# How far do carriers wander before a pixel collects them?

A carrier released in the field-free part of a silicon pixel diffuses sideways as well as towards the depletion edge. The problems below find the root-mean-square sideways displacement on arrival. Cover each solution until you have answered the prediction that precedes it.

**Model and conventions.** The undepleted layer is a slab of thickness $d$, unbounded sideways. Depth $\zeta$ is measured from the back surface, so the back is at $\zeta=0$ and the depletion edge at $\zeta=d$. A carrier is born at $x=y=0$ and depth $\zeta=z$, with $0<z<d$. Five premises hold throughout:

- The layer has no electric field, and the diffusion coefficient $D$ is constant and isotropic.
- Carriers move independently of one another.
- There is no recombination, in the bulk or at the back surface.
- The back surface reflects carriers.
- The depletion edge absorbs each carrier at its first arrival, and the arrival point is recorded there.

Angle brackets denote averages over many carriers born at the same point. The wanted quantity is $\sigma=\sqrt{\langle x^2\rangle}$, the rms displacement along one lateral axis.

## Problem 1. Separate sideways motion from depth motion

Show that carriers arriving at time $t$ after birth have a mean square displacement $2Dt$ along $x$. Then express $\langle x^2\rangle$ through the mean arrival time $\tau$.

> **Predict.** Absorption removes carriers according to their depth. Does it favour carriers that have stayed near $x=0$, at a given time $t$?

### Solution

The probability density $n(x,y,\zeta,t)$ of a carrier still in the layer obeys

$$\frac{\partial n}{\partial t}=D\left(\frac{\partial^2 n}{\partial x^2}+\frac{\partial^2 n}{\partial y^2}+\frac{\partial^2 n}{\partial \zeta^2}\right),$$

with $\partial n/\partial\zeta=0$ at $\zeta=0$ and $n=0$ at $\zeta=d$. Neither boundary condition involves $x$ or $y$, so try the product

$$n=g(x,t)\,g(y,t)\,q(\zeta,t),\qquad g(x,t)=\frac{e^{-x^2/(4Dt)}}{\sqrt{4\pi Dt}}.$$

The function $g$ solves the one-dimensional diffusion equation and starts as $\delta(x)$. Let $q$ solve the same equation in $\zeta$, start as $\delta(\zeta-z)$ and carry the two boundary conditions. The product then satisfies the full equation, the boundary conditions and the initial condition.

The arrival rate per unit area of the depletion edge is

$$-D\left.\frac{\partial n}{\partial\zeta}\right|_{d}=g(x,t)\,g(y,t)\,f(t),\qquad f(t)=-D\left.\frac{\partial q}{\partial\zeta}\right|_{d}.$$

Here $f(t)$ is the probability density of the arrival time. At fixed $t$ the lateral distribution is the Gaussian $g$, whatever happened in depth. The answer to the prediction is no. The Gaussian integral gives

$$\int_{-\infty}^{\infty}x^2g(x,t)\,dx=2Dt.$$

Averaging over arrival times yields

$$\langle x^2\rangle=\int_0^\infty 2Dt\,f(t)\,dt=2D\tau,\qquad \tau=\int_0^\infty t\,f(t)\,dt.$$

The sideways problem has become a question about time.

## Problem 2. Find the mean arrival time

Calculate $\tau$ for a carrier born at depth $z$, without first finding $q(\zeta,t)$ in closed form.

> **Predict.** Let $Q(\zeta)=\int_0^\infty q(\zeta,t)\,dt$ be the time spent per unit depth at $\zeta$. Sketch $Q$ between the back surface and the birth depth. Does it rise, fall or stay flat?

### Solution

The depth modes that satisfy both boundary conditions are $\cos(k_m\zeta)$ with $k_m=(m+\tfrac12)\pi/d$ and $m=0,1,2,\dots$ They decay as $e^{-Dk_m^2t}$. Every rate is positive, so $q$ decays exponentially at long times and the time integrals below converge.

Integrate the equation for $q$ over all time. The left side gives the final value minus the initial value, so

$$D\,\frac{d^2Q}{d\zeta^2}=-\delta(\zeta-z),\qquad Q'(0)=0,\qquad Q(d)=0.$$

Between the back and the birth depth, $Q'$ is constant and starts at zero. The profile is therefore flat there. At $\zeta=z$ the slope drops by $1/D$, and it keeps the value $-1/D$ up to the edge. With $Q(d)=0$ this gives

$$Q(\zeta)=\begin{cases}(d-z)/D, & 0\le\zeta\le z,\\[2pt](d-\zeta)/D, & z\le\zeta\le d.\end{cases}$$

The total arrival probability is $-DQ'(d)=1$, so every carrier is collected.

The survival probability is $S(t)=\int_0^d q\,d\zeta$, and $f=-dS/dt$. Integration by parts, with $tS\to0$ at long times, gives $\tau=\int_0^\infty S\,dt=\int_0^d Q\,d\zeta$. The area under the profile is a rectangle plus a triangle:

$$\tau=\frac{z(d-z)}{D}+\frac{(d-z)^2}{2D}=\frac{(d-z)(d+z)}{2D}=\frac{d^2-z^2}{2D}.$$

The rectangle is the time spent behind the birth depth, and the triangle is the time spent in front of it.

## Problem 3. Put the two pieces together

Find $\sigma$, and compare it with the straight-line distance $d-z$ from the birth point to the depletion edge.

> **Predict.** Suppose $D$ is doubled. Sideways motion becomes faster, but collection comes sooner. Which effect wins?

### Solution

Insert the mean time into $\langle x^2\rangle=2D\tau$:

$$\langle x^2\rangle=2D\,\frac{d^2-z^2}{2D}=d^2-z^2,$$

$$\boxed{\sigma=\sqrt{d^2-z^2}}$$

Neither effect wins. Doubling $D$ halves the mean arrival time and doubles the mean square displacement gained per unit time, so the product is unchanged.

Two limits check the form. As $z\to d$, the carrier is born at the absorbing edge and $\sigma\to0$. As $z\to0$, it is born at the back surface and $\sigma\to d$.

For the comparison, factorise:

$$\sigma^2=(d-z)(d+z)=(d-z)^2+2z(d-z).$$

The last term is positive for $0<z<d$, so the rms spread exceeds the straight-line distance. By Problem 2, this term is $2D$ times the time spent behind the birth depth. The excess spread is what carriers gain during their excursions towards the back.

The comparison of $\sigma$ with the straight-line distance $d-z$ is plotted here against birth depth, with all lengths in units of the layer thickness $d$. The two curves meet at the back surface and at the depletion edge, and in between $\sigma$ is the larger. Moving the birth point away from the back surface at first hardly reduces the spread, which falls steeply only close to the edge.

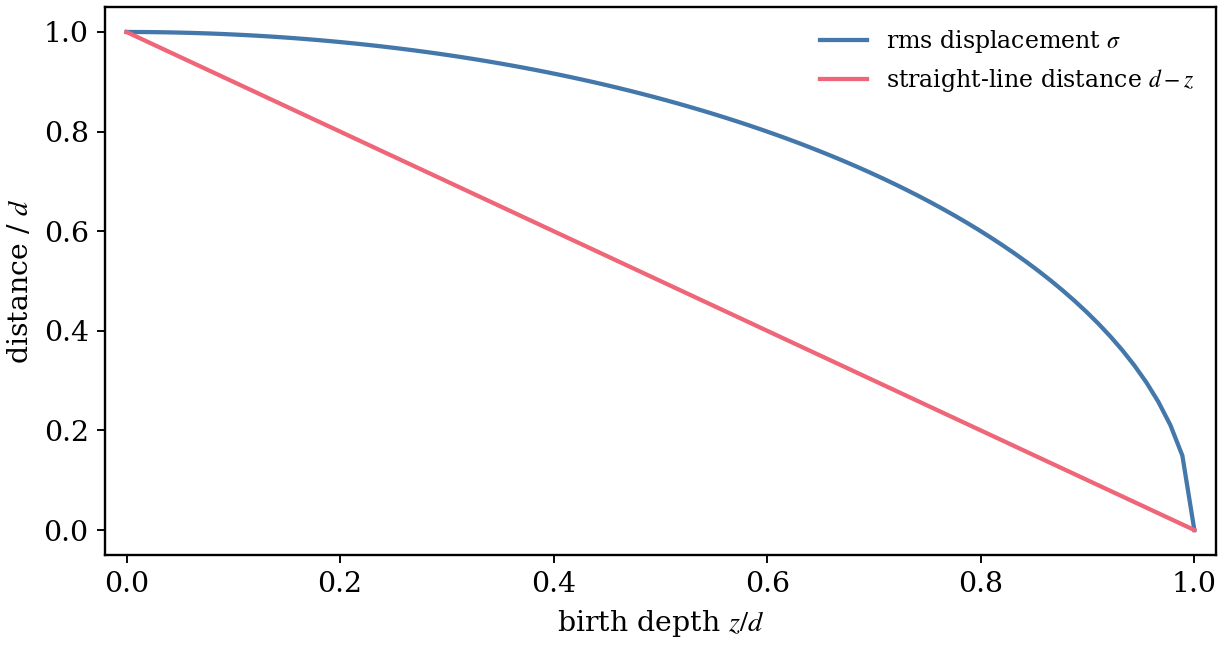

## Problem 4. Test the result without using the mean time

Find the average $\varphi(k)=\langle\cos kx\rangle$ over arrival points, for real $k$. Recover $\sigma$ from it, and decide whether the arrival distribution is Gaussian.

> **Predict.** At each fixed arrival time the distribution is Gaussian. Does mixing different arrival times keep it Gaussian?

### Solution

For the Gaussian $g$, the average of $\cos kx$ at time $t$ is $e^{-Dk^2t}$. Hence

$$\varphi(k)=\int_0^\infty e^{-Dk^2t}f(t)\,dt.$$

Define $Q_k(\zeta)=\int_0^\infty e^{-Dk^2t}q(\zeta,t)\,dt$. Multiplying the equation for $q$ by $e^{-Dk^2t}$ and integrating over time gives

$$D\left(Q_k''-k^2Q_k\right)=-\delta(\zeta-z),\qquad Q_k'(0)=0,\qquad Q_k(d)=0,$$

and $\varphi(k)=-DQ_k'(d)$. Now multiply by $\cosh k\zeta$, which satisfies the equation without the source, and integrate by parts twice over the layer:

$$D\Big[Q_k'\cosh k\zeta-kQ_k\sinh k\zeta\Big]_0^d=-\cosh kz.$$

At the back, $Q_k'$ and $\sinh k\zeta$ vanish. At the edge, $Q_k$ vanishes. What remains is $DQ_k'(d)\cosh kd=-\cosh kz$, so

$$\varphi(k)=\frac{\cosh kz}{\cosh kd}.$$

The diffusion coefficient has dropped out of $\varphi$ at every $k$. The whole distribution of $x$ is therefore independent of $D$, not just its width.

Compare the expansion in $k$ with that of the averaged cosine:

$$\varphi(k)=1-\frac{k^2}{2}(d^2-z^2)+\frac{k^4}{24}(d^2-z^2)(5d^2-z^2)+\dots$$

$$\langle\cos kx\rangle=1-\frac{k^2}{2}\langle x^2\rangle+\frac{k^4}{24}\langle x^4\rangle+\dots$$

The second-order terms reproduce $\langle x^2\rangle=d^2-z^2$. The fourth-order terms give

$$\frac{\langle x^4\rangle}{\langle x^2\rangle^2}=\frac{5d^2-z^2}{d^2-z^2}=5+\frac{4z^2}{d^2-z^2}>5.$$

A Gaussian centred on zero has the ratio 3, so the arrival distribution is not Gaussian. Converting $\sigma$ into a fraction of shared charge with a Gaussian formula would therefore use the wrong distribution.

## Problem 5. Carriers born halfway through an undepleted silicon layer

The undepleted layer is 10 µm thick, and carriers are born halfway through it.

1. Find the rms displacement along one lateral axis.
2. Find the mean arrival time for assumed diffusion coefficients of 10 cm²/s and 30 cm²/s.
3. The depletion edge is divided into long parallel collecting stripes, with an assumed half-width of 25 µm. Each carrier is credited to the stripe it reaches. Bound the fraction lost to other stripes when carriers are born below the centre line of one stripe.
4. Find the undepleted thickness that would reduce the mid-depth rms displacement to a target of 2 µm.

> **Predict.** The carriers start 5 µm from the depletion edge. Is the rms displacement smaller than, equal to or larger than this distance?

### Solution

**Part 1.** With $z=d/2$,

$$\sigma=\sqrt{d^2-\frac{d^2}{4}}=\frac{\sqrt3}{2}\,d.$$

This gives $\sigma=$ 8.66 µm. It is larger than the distance to the edge by the factor $\sqrt3$. The $x$ and $y$ displacements have equal mean squares, so the rms radial displacement is $\sqrt2\,\sigma=$ 12.2 µm.

**Part 2.** At half depth, $\tau=3d^2/(8D)$. The model gives these values:

| Assumed $D$ (cm²/s) | Mean arrival time (ns) | $\sqrt{2D\tau}$ (µm) |
|---|---|---|
| 10 | 37.5 | 8.66 |
| 30 | 12.5 | 8.66 |

The arrival time changes with $D$, while the spread does not.

**Part 3.** Let $x$ run across the stripes and let $a$ be the half-width. A carrier is lost to another stripe if $|x|>a$. Chebyshev's inequality needs a finite mean square but no Gaussian shape:

$$P(|x|\ge a)\le\frac{\langle x^2\rangle}{a^2}=\frac{3d^2}{4a^2}.$$

For the assumed stripe, the lost fraction is at most 0.120. This bound applies to carriers born at mid-depth below the centre line, and it uses the rms spread alone.

**Part 4.** Invert the mid-depth relation:

$$d=\frac{2\sigma}{\sqrt3}.$$

The target requires an undepleted thickness of 2.31 µm. Since $\sigma$ is proportional to $d$ at fixed $z/d$, reducing the undepleted thickness by any factor reduces the mid-depth spread by the same factor.